# Furnace or supplier? Inverting a tool-commonality signal

## Problem

Furnace A shows twice the gate-oxide fail risk of furnace B. The fail log doesn't record the wafer supplier, X or Y. The counts below were made for this exercise and are rounded to whole wafers.

| Data set | Wafers | Count | Fraction |
|---|---|---|---|
| Log, furnace A: fails | 6000 | 338 | $F_A$ |
| Log, furnace B: fails | 6000 | 169 | $F_B$ |
| Audit, furnace A: supplier X | 400 | 236 | $p_A$ |
| Audit, furnace B: supplier X | 400 | 82 | $p_B$ |
| Trial, X wafers in furnace B: fails | 1500 | 88 | $f_X$ |

Infer:

1. the fail risks of X and Y wafers in furnace B;
2. the furnace's own risk ratio $\rho$, with its standard error;
3. whether the supplier can explain the whole doubling.

## Premises and conventions

- Each wafer passes or fails. Wafers are independent draws, and the five samples are disjoint.
- The audit samples represent the supplier mix behind the fail log.
- Given the supplier, wafers sent to A and to B are exchangeable: run in the same furnace, they would have the same fail risk. The trial reproduces the logged conditions of furnace B.
- $f_X,f_Y>0$ are the risks in furnace B. The risks in furnace A may depend on the supplier in any way.
- Observed ratio: $R=F_A/F_B$.
- Furnace ratio, for the supplier mix of A:

$$\rho=\frac{F_A}{S},\qquad S=p_Af_X+(1-p_A)f_Y .$$

$S$ is the fail risk that A's wafers would have had in furnace B. Hence $R=\rho K$, with the inflation $K=S/F_B$.

The two strengths of the hidden factor are

$$a=\max_u\frac{P(u|A)}{P(u|B)},\qquad b=\frac{\max_u f_u}{\min_u f_u}.$$

Here $a$ compares a supplier's share between furnaces. It isn't the ratio of the probabilities that two suppliers' wafers go to A.

## Bound on the inflation

Allow any number of suppliers $u$, each with a nonzero share in B. Let $m=\min_u f_u$ and write

$$f_u=m[1+(b-1)g_u],\qquad 0\le g_u\le1 .$$

Let $G_A,G_B$ be the means of $g_u$ over the two supplier mixes. From $P(u|A)\le a\,P(u|B)$ follows $G_B\ge G_A/a$. Therefore

$$K=\frac{1+(b-1)G_A}{1+(b-1)G_B}\le\frac{1+(b-1)G_A}{1+(b-1)G_A/a}.$$

The derivative of the right side with respect to $G_A$ is

$$\frac{(b-1)(1-1/a)}{[1+(b-1)G_A/a]^2}\ge0 ,$$

because $a,b\ge1$. Its largest value is at $G_A=1$:

$$K\le B=\frac{ab}{a+b-1}.$$

Equality is reached if all wafers in A come from the high-risk supplier, that supplier's share in B is $1/a$, and all others in B have risk $m$.

**Explaining away.** This means $\rho=1$, so $K=R$. For $R>1$ and $a=b=t$, the bound requires

$$\frac{t^2}{2t-1}\ge R\quad\Longrightarrow\quad t^2-2Rt+R\ge0 .$$

The smaller root lies below 1, since $(R-1)^2<R(R-1)$. With $t\ge1$ this leaves

$$t\ge T=R+\sqrt{R(R-1)} .$$

$B$ doesn't decrease when $a$ or $b$ grows. If both are below $T$, the factor therefore can't explain all of $R$.

For unequal strengths and $a>R$, the same bound gives

$$b\ge b_{\min}=\frac{R(a-1)}{a-R}.$$

## Why the trial is needed

The log of furnace B gives

$$F_B=p_Bf_X+(1-p_B)f_Y\quad\Longrightarrow\quad f_Y=\frac{F_B-p_Bf_X}{1-p_B}.$$

Insert this in $S$ and define $w=(1-p_A)/(1-p_B)$:

$$S=wF_B+(1-w)f_X,\qquad \rho=\frac{F_A}{wF_B+(1-w)f_X}.$$

Without the trial, $f_X$ is free and a one-parameter family of solutions fits the log and the audit. The limit $f_Y\to0$ gives $f_X\to F_B/p_B$ and $K\to p_A/p_B$. In this family $\rho$ can approach 0.695, which is below 1. The log and audit fractions alone therefore don't establish a harmful furnace.

The family contains $\rho=1$ at

$$f_X^*=\frac{F_A-wF_B}{1-w}.$$

Its value is 8.63 %. The trial found 5.87 %, with a standard error of 0.61 percentage points.

The plot below shows $\rho$ along this family as $f_X$ varies, with $F_A=$ 5.63 %, $F_B=$ 2.82 %, $p_A=$ 59 % and $p_B=$ 20.5 % held fixed. The furnace ratio falls as $f_X$ rises and crosses 1 at $f_X^*$. The trial value lies to the left of this crossing, where $\rho>1$.

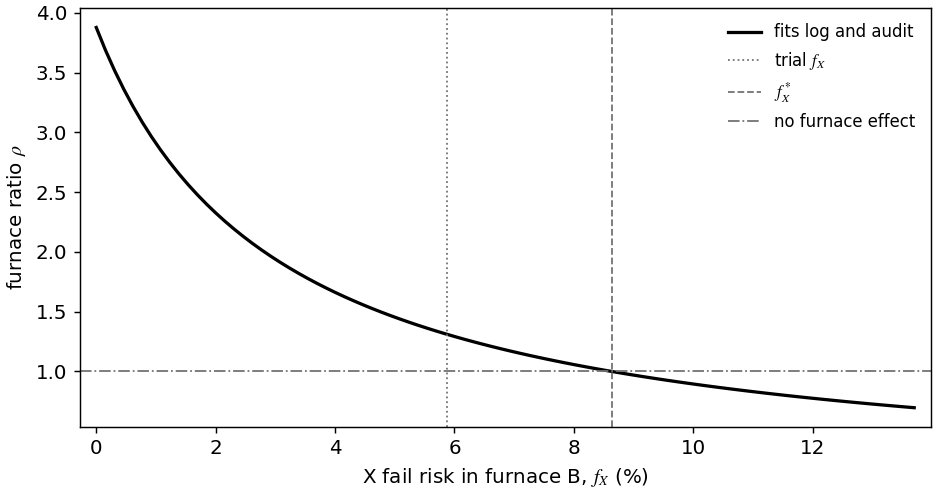

## Inversion

**Step 1: fractions.**

- $F_A=$ 5.63 %, $F_B=$ 2.82 %, so $R=$ 2.
- $p_A=$ 59 %, $p_B=$ 20.5 %.

**Step 2: supplier risks in furnace B.**

- $f_X=$ 5.87 %, $f_Y=$ 2.03 %.
- X has the higher risk and the larger share in A. Thus $a=p_A/p_B=$ 2.88 and $b=f_X/f_Y=$ 2.89.

**Step 3: split of the observed ratio.**

- $w=$ 0.516, $S=$ 4.29 %.
- Supplier inflation: $K=$ 1.52.
- Furnace ratio: $\rho=$ 1.31.

**Step 4: comparison with the bound.**

- $B=$ 1.74, so $K<B<R$.
- $T=$ 3.41. Both inferred strengths are below it.
- At the inferred $a$, full explanation needs $b\ge$ 4.28. The inferred $b$ is smaller.

At the point estimates, the supplier explains part of the doubling, and a furnace effect remains. The five fractions fix five parameters, $p_A,p_B,f_X,f_Y,\rho$. The fit has no degree of freedom left to test its premises.

## How data errors carry through

A fraction $q$ from $n$ independent wafers has variance $q(1-q)/n$, estimated here with the measured fraction. To first order, independent errors give

$$\sigma^2(\ln\rho)=\sum_i\left(\frac{\partial\ln\rho}{\partial q_i}\right)^2\sigma^2(q_i).$$

From $\ln\rho=\ln F_A-\ln S$:

$$\frac{\partial\ln\rho}{\partial F_A}=\frac1{F_A},\qquad
\frac{\partial\ln\rho}{\partial F_B}=-\frac wS,\qquad
\frac{\partial\ln\rho}{\partial f_X}=-\frac{1-w}{S}.$$

The audit enters through $w$. With $\partial w/\partial p_A=-1/(1-p_B)$ and $\partial w/\partial p_B=w/(1-p_B)$,

$$\frac{\partial\ln\rho}{\partial p_A}=-\frac{f_X-F_B}{(1-p_B)S},\qquad
\frac{\partial\ln\rho}{\partial p_B}=\frac{w(f_X-F_B)}{(1-p_B)S}.$$

Raise each fraction by one standard error:

| Fraction raised | First-order shift of $\ln\rho$ |
|---|---|
| $F_A$ | 0.0528 |
| $F_B$ | -0.0257 |
| $f_X$ | -0.0684 |
| $p_A$ | -0.0220 |
| $p_B$ | 0.0093 |

The root of the summed squares is $\sigma(\ln\rho)=$ 0.0933. Two standard errors either way in $\ln\rho$ give the range 1.09 to 1.58 for $\rho$. The range lies above 1.

The trial contributes 54 % of the variance, more than the other four fractions together. Four times as many trial wafers, at unchanged fractions, would reduce $\sigma(\ln\rho)$ to 0.0720.

## Error of the threshold

For the observed ratio,

$$\sigma^2(\ln R)=\frac{1-F_A}{n_AF_A}+\frac{1-F_B}{n_BF_B},$$

where $n_A,n_B$ are the wafer numbers in the log. Differentiating $T$ gives

$$\sigma(T)=R\left[1+\frac{2R-1}{2\sqrt{R(R-1)}}\right]\sigma(\ln R).$$

Thus $\sigma(\ln R)=$ 0.0924 and $T=$ 3.41 with standard error 0.38.

## Error of a verdict based on the bound

Since $K\le B$, the furnace ratio obeys $\rho\ge L=R/B$. Here $L=$ 1.15. Its error can't be found by treating $a$ and $b$ as independent: both contain $p_B$. Return to the five fractions.

Let $D=F_B-p_Bf_X$. Then $b=f_X(1-p_B)/D$ and

$$\frac{\partial\ln b}{\partial f_X}=\frac{F_B}{f_XD},\qquad
\frac{\partial\ln b}{\partial F_B}=-\frac1D,\qquad
\frac{\partial\ln b}{\partial p_B}=\frac{f_X-F_B}{(1-p_B)D}.$$

These give $\sigma(\ln b)=$ 0.229. The bound responds with the weights

$$h_a=\frac{\partial\ln B}{\partial\ln a}=\frac{b-1}{a+b-1},\qquad
h_b=\frac{\partial\ln B}{\partial\ln b}=\frac{a-1}{a+b-1}.$$

The derivatives of $\ln L=\ln F_A-\ln F_B-\ln B$ are then

$$\frac{\partial\ln L}{\partial F_A}=\frac1{F_A},\qquad
\frac{\partial\ln L}{\partial F_B}=-\frac1{F_B}+\frac{h_b}{D},\qquad
\frac{\partial\ln L}{\partial f_X}=-\frac{h_bF_B}{f_XD},$$

$$\frac{\partial\ln L}{\partial p_A}=-\frac{h_a}{p_A},\qquad
\frac{\partial\ln L}{\partial p_B}=\frac{h_a}{p_B}-\frac{h_b(f_X-F_B)}{(1-p_B)D}.$$

The sum of squares gives $\sigma(\ln L)=$ 0.0953. Two standard errors below $\ln L$ correspond to 0.948, which is less than 1.

## Answer

| Quantity | Estimate | Standard error of its logarithm |
|---|---|---|
| Supplier risk ratio $b$ | 2.89 | 0.229 |
| Furnace ratio $\rho$ | 1.31 | 0.0933 |
| Lower bound $L$ on $\rho$ | 1.15 | 0.0953 |

- X and Y wafers have inferred fail risks of 5.87 % and 2.03 % in furnace B.
- By the two-standard-error criterion, the full inversion supports a harmful furnace effect. The bound alone doesn't settle it.
- The difference comes from the supplier shares: the inversion uses $p_A$ and $p_B$ separately, while $B$ keeps their ratio and allows the worst mix compatible with it.